# One upgrade or two?

In a metal, phonons may scatter electrons within one band ($n=5$) or from a light s band into a heavy d band ($n=3$). The figure compares these two Bloch–Grüneisen models, using parameters close to those of molybdenum. Both share the same Debye temperature and high-temperature strength; a constant impurity resistivity $\rho_0$ is added to each.

You own a wire with $\rho_0=0.12\ \mu\Omega\,$cm and a liquid-nitrogen bath (77 K). Two upgrades are on offer: a wire with ten times lower $\rho_0$, and a liquid-neon bath (27 K).

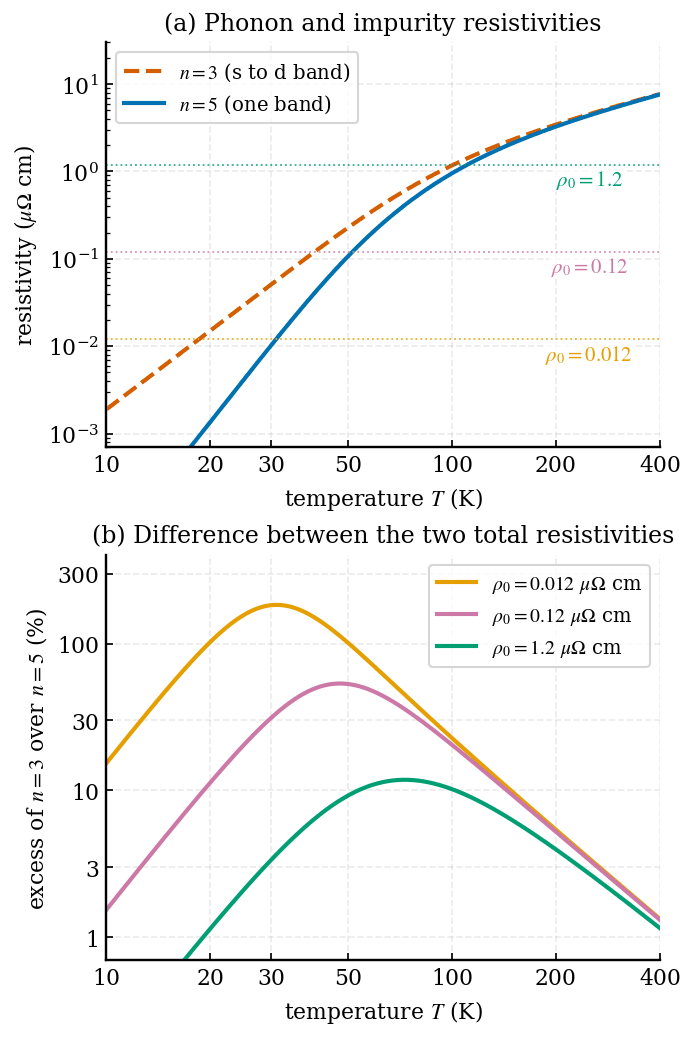

**Question.** How does each upgrade, alone and combined, change the percentage gap between the two predicted total resistivities? Explain the result with panel (a).

## Solution

Read the pink and amber curves in panel (b) at both temperatures:

| Excess of $n=3$ | 77 K | 27 K |
|---|---|---|
| present wire | ≈ 30% | ≈ 25% |
| purer wire | ≈ 40% | ≈ 170% |

The purer wire alone widens the gap a little, and the colder bath alone slightly narrows it. Together they widen it more than fivefold.

Panel (a) shows why. At 77 K the solid curve, near 0.5 $\mu\Omega\,$cm, is already well above the pink dotted line. Purifying therefore shrinks the $n=5$ total only from about 0.60 to 0.49. At 27 K the solid curve has dropped to about 0.006, and the same purification shrinks the total from 0.126 to 0.018, a factor of 7.

Now follow 27 K upwards through panel (a) and note which dotted line lies *between* the two phonon curves. With that wire, impurities dominate in one model and phonons in the other.

## The measurement

First find $\rho_0$ in liquid helium. From there to 27 K, the present wire's resistivity should rise by about 31% for $n=3$ but 5% for $n=5$, so the colder bath alone can separate the models.

The purer wire lets you test the exponent itself. Subtract $\rho_0$ at 27 K and 20 K (liquid hydrogen): the remainder should fall by $1.35^3\approx2.5$ or $1.35^5\approx4.5$, whatever the phonon strength. For $n=5$, the 20 K remainder is 1% of the present wire's total, but 10% of the purer wire's.

Time and hardware: the calculation behind this needed 0.01 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
